# Current-driven vibrational ladder climbing

## Model

A bond is heated by an electric current and cooled by the solid that carries it. The model has four premises.

1. **Ladder.** The reaction coordinate is a harmonic oscillator of angular frequency $\Omega$ with $n$ bound levels $m=0,\dots,n-1$. Arrival at level $n$ counts as reaction, and there is no return. The barrier, measured from the ground level, is $E_b=n\hbar\Omega$.
2. **Steps.** The populations $P_m$ obey a Markov master equation with golden-rule rates, and the coupling is linear in the coordinate $x$. Because $|\langle m+1|x|m\rangle|^2\propto m+1$, the step $m\to m+1$ has the rate $(m+1)\Gamma_\uparrow$ and the step $m\to m-1$ has the rate $m\Gamma_\downarrow$. There are no other transitions.
3. **Rates.** A heat bath at temperature $T$ damps the vibration with the energy relaxation rate $\gamma>0$. Inelastic tunnelling of a steady current of magnitude $I$ adds the same rate $\Gamma_{\rm iet}=\eta I/e$ to both directions, where $e$ is the elementary charge and $\eta$ the inelastic fraction. The quantities $\eta$, $\gamma$, $\Omega$, $n$ and $T$ do not depend on $I$.
4. **Start.** At $t=0$ the oscillator is in level $0$.

With the Bose occupation $n_B=[\exp(\hbar\Omega/k_BT)-1]^{-1}$, premise 3 reads

$$\Gamma_\uparrow=\Gamma_{\rm iet}+n_B\gamma,\qquad \Gamma_\downarrow=\Gamma_{\rm iet}+(n_B+1)\gamma .\tag{1}$$

We take $\Gamma_\uparrow>0$ and write $q=\Gamma_\uparrow/\Gamma_\downarrow$. Since $\Gamma_\downarrow-\Gamma_\uparrow=\gamma$, it follows that $0<q<1$ and $\gamma=(1-q)\Gamma_\downarrow$. The master equation is

$$\dot P_m=m\Gamma_\uparrow P_{m-1}+(m+1)\Gamma_\downarrow P_{m+1}-\left[(m+1)\Gamma_\uparrow+m\Gamma_\downarrow\right]P_m\tag{2}$$

for $0\le m\le n-1$, with $P_n=0$. The survival probability is $S(t)=\sum_m P_m(t)$, the mean time to reaction is $\tau=\int_0^\infty S\,dt$, and the reaction rate is defined as $R=1/\tau$.

## Result

**Rate.** For $\Gamma_\uparrow\ll\Gamma_\downarrow$ at fixed $n$,

$$R=R_0\,[1+O(q)],\qquad R_0=n\,\Gamma_\uparrow\left(\frac{\Gamma_\uparrow}{\Gamma_\downarrow}\right)^{n-1},\tag{3}$$

and the survival probability decays exponentially at this rate. For any $0<q<1$,

$$\frac1R=\frac1\gamma\sum_{j=1}^{n}\frac{q^{-j}-1}{j},\qquad (1-q)^3R_0\le R\le R_0 .\tag{4}$$

**Arrhenius form.** The rate $R_0$ is an Arrhenius law in a vibrational temperature $T_v$:

$$R_0=n\Gamma_\downarrow\exp\left(-\frac{E_b}{k_BT_v}\right),\qquad k_BT_v=\frac{\hbar\Omega}{\ln(\Gamma_\downarrow/\Gamma_\uparrow)} .\tag{5}$$

**Power law.** If the temperature is low and the current is in the window $n\,n_B\gamma\ll\Gamma_{\rm iet}\ll\gamma/n$, then

$$R\simeq n\gamma\left(\frac{\eta I}{e\gamma}\right)^{n}\propto I^{\,n}.\tag{6}$$

## Derivation A: residence times and constant flux

This route integrates the master equation over time and solves for the mean time spent in each level.

The net probability flux from level $m$ to level $m+1$ is

$$J_m=(m+1)\left(\Gamma_\uparrow P_m-\Gamma_\downarrow P_{m+1}\right),$$

and Eq. (2) is the continuity equation $\dot P_m=J_{m-1}-J_m$ with $J_{-1}=0$. The chain is finite, and from each level an unbroken run of upward steps reaches level $n$ with nonzero probability. The populations therefore decay to zero, and the residence times $\theta_m=\int_0^\infty P_m\,dt$ are finite.

Integrating the continuity equation with $P_m(0)=\delta_{m0}$ gives

$$-\delta_{m0}=\int_0^\infty J_{m-1}\,dt-\int_0^\infty J_m\,dt .$$

For $m=0$ this fixes $\int J_0\,dt=1$, and each higher $m$ passes the same value on. One unit of probability crosses every rung:

$$(m+1)\left(\Gamma_\uparrow\theta_m-\Gamma_\downarrow\theta_{m+1}\right)=1,\qquad \theta_n=0 .$$

Substitute $\theta_m=q^mf_m$. Since $\Gamma_\downarrow q=\Gamma_\uparrow$, the recurrence becomes a simple difference,

$$f_m-f_{m+1}=\frac{q^{-m}}{(m+1)\Gamma_\uparrow}.$$

Summing from $m$ up to the absorbing level, where $f_n=0$, gives

$$\theta_m=\frac{q^m}{\Gamma_\uparrow}\sum_{k=m}^{n-1}\frac{q^{-k}}{k+1}.$$

The mean time to reaction is $\tau=\sum_m\theta_m$. Exchanging the order of the sums yields

$$\tau=\frac1{\Gamma_\uparrow}\sum_{k=0}^{n-1}\frac{q^{-k}}{k+1}\sum_{m=0}^{k}q^m .\tag{7}$$

The inner sum is $(1-q^{k+1})/(1-q)$. With $j=k+1$ and $\Gamma_\uparrow(1-q)=q\gamma$, Eq. (7) becomes the sum in Eq. (4).

To extract the limit, multiply Eq. (7) by $R_0=n\Gamma_\uparrow q^{n-1}$ and count the rungs from the top, $l=n-1-k$:

$$R_0\tau=\sum_{l=0}^{n-1}\frac{n}{n-l}\,q^l\sum_{m=0}^{n-1-l}q^m .\tag{8}$$

All terms are positive, and the term $l=m=0$ equals 1, so $R_0\tau\ge1$. For an upper bound, note that $(n-l)(l+1)=n+l(n-1-l)\ge n$, so that $n/(n-l)\le l+1$. Extending both sums to infinity then gives

$$1\le R_0\tau\le\sum_{l=0}^\infty(l+1)q^l\sum_{m=0}^\infty q^m=\frac1{(1-q)^3}.$$

This is the inequality in Eq. (4), and Eq. (3) follows from it as $q\to0$. For $n=1$, Eq. (8) gives $R=R_0=\Gamma_\uparrow$. For $n\ge2$, its terms linear in $q$ give the first correction,

$$R=R_0\left[1-\frac{2n-1}{n-1}\,q+O(q^2)\right].$$

## Derivation B: decay modes and a generating function

This route finds the relaxation spectrum of the ladder and identifies the reaction with its slowest mode. It uses no result of derivation A.

### The eigenvalue condition

Write Eq. (2) as $\dot{\mathbf P}=W\mathbf P$ with a tridiagonal $n\times n$ matrix $W$. Rescaling $P_m$ by $q^{-m/2}$ makes $W$ symmetric, with nonzero off-diagonal elements $(m+1)\sqrt{\Gamma_\uparrow\Gamma_\downarrow}$. Such a matrix has $n$ real, distinct eigenvalues. Call them $-\lambda_i$, with $\lambda_1<\dots<\lambda_n$.

A mode $P_m=p_me^{-\lambda t}$ with $p_0=1$ satisfies

$$(m+1)\Gamma_\downarrow p_{m+1}=\left[(m+1)\Gamma_\uparrow+m\Gamma_\downarrow-\lambda\right]p_m-m\Gamma_\uparrow p_{m-1}.\tag{9}$$

Let this recurrence define $p_m(\lambda)$ for all $m\ge0$. Then $p_m$ is a polynomial of degree $m$ in $\lambda$ with leading coefficient $(-1)^m/(m!\,\Gamma_\downarrow^m)$. The absorbing boundary requires $p_n(\lambda)=0$, so the $\lambda_i$ are the roots of $p_n$.

Multiply Eq. (9) by $z^m$ and sum over $m$. The generating function $G(z)=\sum_m p_mz^m$ obeys

$$(1-z)\left[(\Gamma_\downarrow-\Gamma_\uparrow z)\,G'-\Gamma_\uparrow G\right]=-\lambda G .$$

With $s=\lambda/\gamma$, partial fractions turn this into

$$\frac{G'}{G}=-\frac{s}{1-z}+\frac{(1+s)\,q}{1-qz},$$

and the solution with $G(0)=1$ is

$$G(z)=\frac{(1-z)^s}{(1-qz)^{1+s}}=\frac1{1-qz}\exp\left[-s\sum_{j=1}^\infty\frac{1-q^j}{j}z^j\right].\tag{10}$$

For $s\le0$ the second form has positive coefficients at every power of $z$. Hence $p_n$ has no root there, and all $\lambda_i$ are positive.

### The slowest mode

At $s=0$, Eq. (10) gives $p_n(0)=q^n$. The constant term and the leading coefficient of a polynomial fix the product of its roots:

$$\prod_{i=1}^n\lambda_i=n!\,\Gamma_\downarrow^n\,q^n=n!\,\Gamma_\uparrow^n .\tag{11}$$

At $q=0$, Eq. (10) reduces to $(1-z)^s$, whose coefficient of $z^n$ is

$$p_n=\frac{(-1)^n}{n!}\,s(s-1)\cdots(s-n+1).$$

Its roots $s=0,1,\dots,n-1$ are simple. The coefficients of $p_n$ as a polynomial in $s$ are polynomials in $q$, so by the implicit function theorem each root moves by $O(q)$ for small $q$. With $\gamma=(1-q)\Gamma_\downarrow$, the $n-1$ fast modes have

$$\lambda_i=(i-1)\,\Gamma_\downarrow\,[1+O(q)],\qquad i=2,\dots,n .$$

Dividing Eq. (11) by their product leaves the slow one:

$$\lambda_1=\frac{n!\,\Gamma_\uparrow^n}{(n-1)!\,\Gamma_\downarrow^{n-1}}\,[1+O(q)]=R_0\,[1+O(q)] .\tag{12}$$

### The slowest mode gives the reaction rate

The probability density of the reaction time is the flux into level $n$, namely $F(t)=n\Gamma_\uparrow P_{n-1}(t)$. Let $\sigma$ be the Laplace variable. For a start in level $0$, the transform of $P_{n-1}$ is the element $(n-1,0)$ of $(\sigma-W)^{-1}$. By Cramer's rule this element is the product of the subdiagonal elements of $W$, which is $(n-1)!\,\Gamma_\uparrow^{n-1}$, divided by $\det(\sigma-W)$. With Eq. (11),

$$\tilde F(\sigma)=\frac{n!\,\Gamma_\uparrow^n}{\prod_i(\sigma+\lambda_i)}=\prod_{i=1}^n\frac{\lambda_i}{\sigma+\lambda_i}.$$

By the convolution theorem, the reaction time is distributed as a sum of $n$ independent exponential waiting times with rates $\lambda_i$. Its mean is $\tau=\sum_i1/\lambda_i$. For $i\ge2$ the ratio $\lambda_1/\lambda_i$ is $O(q^n)$, so $R=\lambda_1[1+O(q^n)]$, and Eq. (12) proves Eq. (3).

Let $t'$ be the sum of the $n-1$ fast waiting times. At given $t'$, the probability of surviving to time $t$ is the smaller of 1 and $e^{-\lambda_1(t-t')}$. It lies between $e^{-\lambda_1t}$ and $e^{-\lambda_1(t-t')}$. Averaging over $t'$ gives

$$e^{-\lambda_1t}\le S(t)\le A\,e^{-\lambda_1t},\qquad A=\prod_{i=2}^n\frac{\lambda_i}{\lambda_i-\lambda_1}=1+O(q^n).\tag{13}$$

The decay is thus a single exponential to relative order $q^n$.

The two routes also agree at finite $q$. Since $p_n=q^n\prod_i(1-\lambda/\lambda_i)$, the sum $\sum_i1/\lambda_i$ equals $-q^{-n}\,dp_n/d\lambda$ at $\lambda=0$. The term of Eq. (10) that is linear in $s$ then gives

$$\tau=\frac{q^{-n}}{\gamma}\sum_{j=1}^n\frac{1-q^j}{j}\,q^{n-j},$$

which is the sum in Eq. (4).

## Vibrational temperature and current dependence

On a ladder without an absorbing level, all fluxes vanish when $P_m\propto q^m$. This is a Boltzmann distribution whose temperature is set by $q=\exp(-\hbar\Omega/k_BT_v)$. Inserting it in $R_0=n\Gamma_\downarrow q^n$ proves Eq. (5). The prefactor $n\Gamma_\downarrow=n\gamma/(1-q)$ tends to $n\gamma$ for small $q$. The mean occupation of the distribution is

$$\frac{q}{1-q}=n_B+\frac{\Gamma_{\rm iet}}{\gamma},$$

so $T_v=T$ at zero current and $T_v>T$ when a current flows.

Define the currents $I_\gamma=e\gamma/\eta$ and $I_T=n_BI_\gamma$. Equations (1) and (3) give

$$R_0=n\gamma\left(\frac{I}{I_\gamma}\right)^n\frac{(1+I_T/I)^n}{(1+n_B+I/I_\gamma)^{n-1}} .$$

For $nI_T\ll I\ll I_\gamma/n$ the last fraction tends to 1 and $q$ is small, which proves Eq. (6). The window exists if $n^2n_B\ll1$, and this is the meaning of low temperature here.

At any current, the local exponent follows from Eq. (4) and $d\ln q/d\ln I=\gamma\Gamma_{\rm iet}/(\Gamma_\uparrow\Gamma_\downarrow)$:

$$\nu=\frac{d\ln R}{d\ln I}=\frac{\gamma\,\Gamma_{\rm iet}}{\Gamma_\uparrow\Gamma_\downarrow}\;\frac{\sum_{j=1}^nq^{-j}}{\sum_{j=1}^n(q^{-j}-1)/j}.\tag{14}$$

## What each route assumes

**Both routes** assume Markov dynamics with constant rates, steps between neighbouring levels and an absorbing level $n$. From Eq. (1) they take nothing but $\Gamma_\downarrow-\Gamma_\uparrow=\gamma>0$. The rest of premise 3 enters afterwards, in the dependence on $T$ and $I$.

**Route A** assumes a start in level $0$, which makes the integrated flux the same on every rung. It needs no separation of time scales, and its bound holds for all $n$ and all $0<q<1$. The harmonic form of the rates serves to simplify the sums. For any positive rates $a_m$ upward and $b_m$ downward out of level $m$, the substitution $\theta_m=w_mf_m$ with $w_0=1$ and $w_{m+1}=w_ma_m/b_{m+1}$ gives, by the same steps,

$$\tau=\sum_{k=0}^{n-1}\frac1{a_kw_k}\sum_{m=0}^kw_m .$$

The route delivers a mean time and leaves the shape of $S(t)$ open.

**Route B** assumes rates linear in $m$, which make the equation for $G$ one of first order. It locates the fast modes by taking $q\to0$ at fixed $n$. The decay constants $\lambda_i$ do not depend on the initial state; the start in level $0$ enters through $\tilde F$. The route delivers the whole distribution of reaction times, and Eq. (13) justifies treating $R$ as a first-order rate constant.

## Example: a model Si–H bond

Consider a model of a Si–H bond on a passivated silicon surface under a tunnelling tip at $T$ = 300 K. The assumed parameters are $\hbar\Omega$ = 250 meV, $n$ = 10, $\gamma$ = 10⁸ s⁻¹ and $\eta$ = 0.001. All results below belong to this model.

The barrier is 2.50 eV and the thermal occupation is $n_B$ = 6.31 × 10⁻⁵. The power-law window lies between $nI_T$ = 0.0101 nA and $I_\gamma/n$ = 1.60 nA. The table lists $T_v$ from Eq. (5), $R_0$ from Eq. (3), $R$ from Eq. (4) and $\nu$ from Eq. (14).

| $I$ (nA) | $q$ | $T_v$ (K) | $R_0$ (s⁻¹) | $R$ (s⁻¹) | $\nu$ |
|---|---|---|---|---|---|
| 0.1 | 0.00627 | 572 | 9.38 × 10⁻¹⁴ | 9.25 × 10⁻¹⁴ | 9.83 |
| 1 | 0.0588 | 1020 | 5.25 × 10⁻⁴ | 4.62 × 10⁻⁴ | 9.34 |
| 2 | 0.111 | 1320 | 0.320 | 0.249 | 8.76 |
| 4 | 0.200 | 1800 | 127 | 78.9 | 7.77 |

The first current lies inside the window, and its exponent is within 2 per cent of $n$. The exponent falls from row to row, so at the higher currents the slope of $\ln R$ against $\ln I$ underestimates the number of levels.

The plot below shows $R$, $R_0$ and the power law of Eq. (6) against the current on logarithmic axes, for $n$ = 10, $T$ = 300 K and the other parameters of the model. The rate follows $I^{\,n}$ between the marked currents $nI_T$ and $I_\gamma/n$; below this window it levels off towards the thermal rate, and above it the rate falls short of the power law. The approximation $R_0$ follows $R$ through the thermal crossover and lies visibly above it only at the highest currents, where $q$ is no longer small.

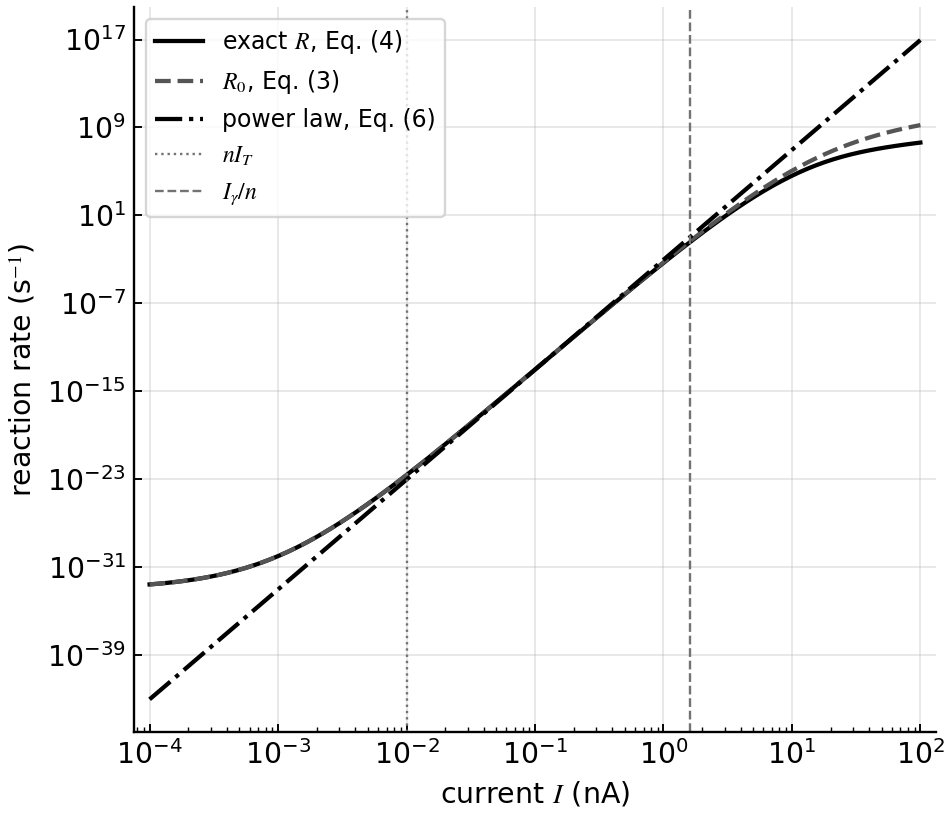

At 4 nA, $R_0$ exceeds $R$ by a factor of 1.61. Diagonalising $W$ at this current gives $\lambda_1$ = 78.9 s⁻¹, in agreement with $R$, and $A-1$ = 2.0 × 10⁻⁶. By Eq. (13), this last number bounds the relative departure of $S(t)$ from $e^{-\lambda_1t}$ at all times.